\section*{Question}

Register $A$ feeds register $C$ along two routes. One goes through register $B$, with a long logic stage before and after it. The other is direct and passes through a very short piece of logic. I may set the clock arrival time at each register as I like. What is the shortest possible clock period, and how does the short branch enter it? I would like a derivation that covers any network of registers.

\section*{Answer}

The shortest period is a maximum cycle ratio. Draw one graph edge for each timing constraint. Each cycle of this graph that contains a setup edge gives a lower bound on the period, and the largest of these bounds can be attained. Your short branch closes such a cycle, through its hold constraint.

\subsection*{Premises and conventions}

\begin{itemize}
\item There are finitely many edge-triggered registers and at least one register-to-register path. All registers share one clock of period $T$.
\item The clock reaches register $i$ at the times $s_i+nT$, with $n$ an integer. The $s_i$ are free real numbers, and they may be chosen anew for each $T$.
\item A path $e$ from $i$ to $j$ has largest delay $D_e$ and smallest delay $d_e\le D_e$, both including the clock-to-output delay of register $i$. These bounds do not depend on $T$ or on the $s_i$.
\item Data launched at edge $n$ are captured at edge $n+1$.
\item The setup time $t_{\mathrm{su}}$ and hold time $t_{\mathrm h}$ are the same for all registers, and $t_{\mathrm{su}}+t_{\mathrm h}>0$.
\end{itemize}

\subsection*{Step 1: the constraints as a graph}

Data launched at $s_i+nT$ have settled at register $j$ by $s_i+nT+D_e$. This must be at least $t_{\mathrm{su}}$ before the capturing edge at $s_j+(n+1)T$. Cancelling $nT$ and rearranging gives the setup constraint
\begin{equation}
s_j-s_i\;\ge\; D_e+t_{\mathrm{su}}-T .
\label{eq:setup}
\end{equation}
The same data can first disturb the input of $j$ at $s_i+nT+d_e$. Register $j$ captures the previous data at $s_j+nT$ and needs its input stable until $t_{\mathrm h}$ after that edge, so the disturbance must not come before $s_j+nT+t_{\mathrm h}$. This is the hold constraint
\begin{equation}
s_i-s_j\;\ge\; -(d_e-t_{\mathrm h}) .
\label{eq:hold}
\end{equation}

Both have the form $s_v-s_u\ge w$. Represent each by a directed edge $u\to v$ of weight $w$. Path $e$ then contributes a setup edge $i\to j$ of weight $D_e+t_{\mathrm{su}}-T$ and a reversed hold edge $j\to i$ of weight $-(d_e-t_{\mathrm h})$.

Below, a cycle is a closed directed walk that visits no register twice before it closes. A single edge from a register to itself counts as a cycle.

\subsection*{Step 2: when do arrival times exist?}

\textbf{Claim.} For fixed $T$, arrival times satisfying all constraints exist if and only if no cycle has positive total weight.

\emph{Necessity.} Add the inequalities $s_v-s_u\ge w$ along a cycle. Each $s$ on the left occurs once with a plus sign and once with a minus sign, so the left side is zero. Hence the total weight is at most zero.

\emph{Sufficiency.} Suppose no cycle has positive weight. Define
\begin{equation}
s_v=\text{largest total weight of any walk ending at } v ,
\label{eq:potential}
\end{equation}
where the walk may start anywhere, and the empty walk, of weight zero, is allowed. This maximum exists. If a walk repeats a register, it contains a cycle, and deleting that cycle does not lower the weight. Repeated deletion leaves a walk without repeated registers, and there are finitely many of those.

Now take any edge $u\to v$ of weight $w$. Appending it to a best walk ending at $u$ gives a walk ending at $v$ of weight $s_u+w$. By \eqref{eq:potential}, $s_v\ge s_u+w$, which is the required constraint. $\square$

\subsection*{Step 3: solving for the period}

Let cycle $\mathcal C$ contain the setup edges $S(\mathcal C)$, numbering $k(\mathcal C)$, and the reversed hold edges $H(\mathcal C)$. By Step 2, $T$ is feasible exactly when every cycle satisfies
\begin{equation}
\sum_{e\in S(\mathcal C)}(D_e+t_{\mathrm{su}})-\sum_{e\in H(\mathcal C)}(d_e-t_{\mathrm h})-k(\mathcal C)\,T\;\le\;0 .
\label{eq:cycle}
\end{equation}

If $k(\mathcal C)=0$, the period drops out and the condition is
\begin{equation}
\sum_{e\in H(\mathcal C)}(d_e-t_{\mathrm h})\;\ge\;0 .
\label{eq:holdonly}
\end{equation}
If a hold-only cycle violates this, no period and no choice of arrival times works.

If $k(\mathcal C)\ge1$, division by $k(\mathcal C)$ gives a lower bound on $T$. There are finitely many cycles, so the largest bound is attained and satisfies all the others. Provided \eqref{eq:holdonly} holds for every hold-only cycle,
\begin{equation}
\boxed{\;
T_{\min}=\max_{\mathcal C:\;k(\mathcal C)\ge 1}\;
\frac{\displaystyle\sum_{e\in S(\mathcal C)}(D_e+t_{\mathrm{su}})-\sum_{e\in H(\mathcal C)}(d_e-t_{\mathrm h})}{k(\mathcal C)}\;}
\label{eq:result}
\end{equation}
and every $T\ge T_{\min}$ is feasible.

The maximum is over a nonempty set and is positive. A path between two different registers forms a cycle from its own setup and hold edges, with ratio
\begin{equation}
D_e-d_e+t_{\mathrm{su}}+t_{\mathrm h}>0 .
\label{eq:pair}
\end{equation}
A path from a register to itself gives the ratio $D_e+t_{\mathrm{su}}$. For it, \eqref{eq:holdonly} requires $d_e\ge t_{\mathrm h}$, so this ratio is at least $t_{\mathrm h}+t_{\mathrm{su}}>0$.

\subsection*{Step 4: reconvergent routes}

Let two routes lead from register $u$ to a different register $v$ and share no register in between. The long route has $m$ stages. Go forward along its setup edges and return along the reversed hold edges of the short route. This is a cycle with $m$ setup edges, so
\begin{equation}
T_{\min}\;\ge\;\frac{1}{m}\left[\sum_{\text{long}}(D_e+t_{\mathrm{su}})-\sum_{\text{short}}(d_e-t_{\mathrm h})\right].
\label{eq:reconv}
\end{equation}
The long route needs $s_v-s_u\ge\sum_{\text{long}}(D_e+t_{\mathrm{su}})-mT$, while the short route allows at most $s_v-s_u\le\sum_{\text{short}}(d_e-t_{\mathrm h})$. A smaller minimum delay on the short route therefore raises the bound.

\subsection*{Numerical illustration}

Take your three registers as a model circuit with assumed times $t_{\mathrm{su}}=30$ ps and $t_{\mathrm h}=20$ ps and these assumed path delays:

\begin{center}
\begin{tabular}{lcc}
Path & $D$ (ps) & $d$ (ps)\\ \hline
$A\to B$ & 620 & 480\\
$B\to C$ & 400 & 310\\
$A\to C$ (short) & 90 & 60
\end{tabular}
\end{center}

Each pair of registers is joined by one setup edge and one opposite hold edge. The graph therefore has three cycles of length two and two of length three, and none is hold-only. Their ratios from \eqref{eq:result} are:

\begin{center}
\begin{tabular}{lcc}
Cycle & $k$ & Ratio (ps)\\ \hline
setup $AB$, hold $AB$ & 1 & 190\\
setup $BC$, hold $BC$ & 1 & 140\\
setup $AC$, hold $AC$ & 1 & 80\\
setup $AB$, setup $BC$, hold $AC$ & 2 & 520\\
setup $AC$, hold $BC$, hold $AB$ & 1 & −630
\end{tabular}
\end{center}

The fourth cycle, which is the case $m=2$ of \eqref{eq:reconv}, has the largest ratio:
\begin{equation}
T_{\min}=\frac{(620+30)+(400+30)-(60-20)}{2}\ \text{ps}
=520\ \text{ps}.
\end{equation}

At this period, rule \eqref{eq:potential} gives the arrival times
\begin{equation}
s_A=0,\qquad s_B=130\ \text{ps},\qquad s_C=40\ \text{ps}.
\end{equation}
The three constraints on the critical cycle hold with equality, and the other three hold with room to spare:
\begin{itemize}
\item hold $AB$: $s_B-s_A=130$ ps, at most 460 ps allowed;
\item hold $BC$: $s_C-s_B=-90$ ps, at most 290 ps allowed;
\item setup $AC$: $s_C-s_A=40$ ps, at least −400 ps required.
\end{itemize}

Three comparisons show what the short branch does in this model.
\begin{itemize}
\item With equal arrival times, all hold constraints are met and the slowest stage sets the period, $D_{AB}+t_{\mathrm{su}}=650$ ps. Free arrival times save 130 ps.
\item Without the direct path, the first two cycles in the table remain, and the minimum period would be 190 ps.
\item Suppose the direct path stays but gains an assumed extra delay of 200 ps, added to both its $D$ and its $d$. The fourth cycle still has the largest ratio. Its numerator falls by the added delay and is divided by two setup edges, so the minimum period falls by half the added delay, to 420 ps.
\end{itemize}

How far can extra delay on the direct path lower the minimum period? The plot shows $T_{\min}$ against the delay added to both $D$ and $d$ of $A\to C$, with the other path delays and the setup and hold times fixed at the values above. The period falls to 190 ps, its value without the direct path, at an added delay of 660 ps, and beyond 820 ps it rises again, because the fifth cycle in the table, which contains the setup edge of the direct path, then has the largest ratio.

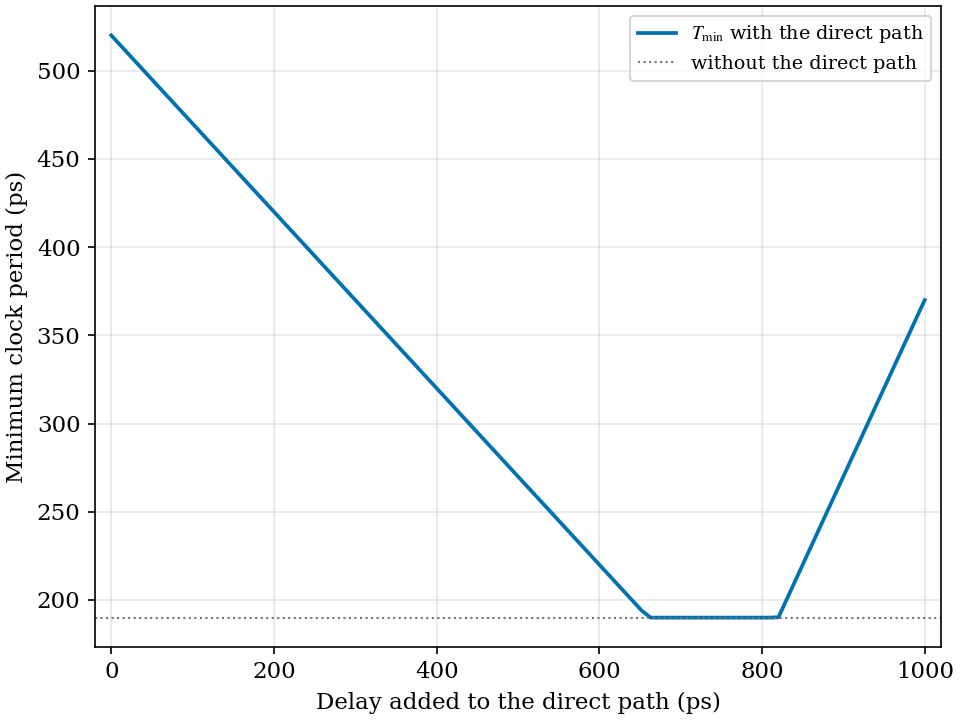

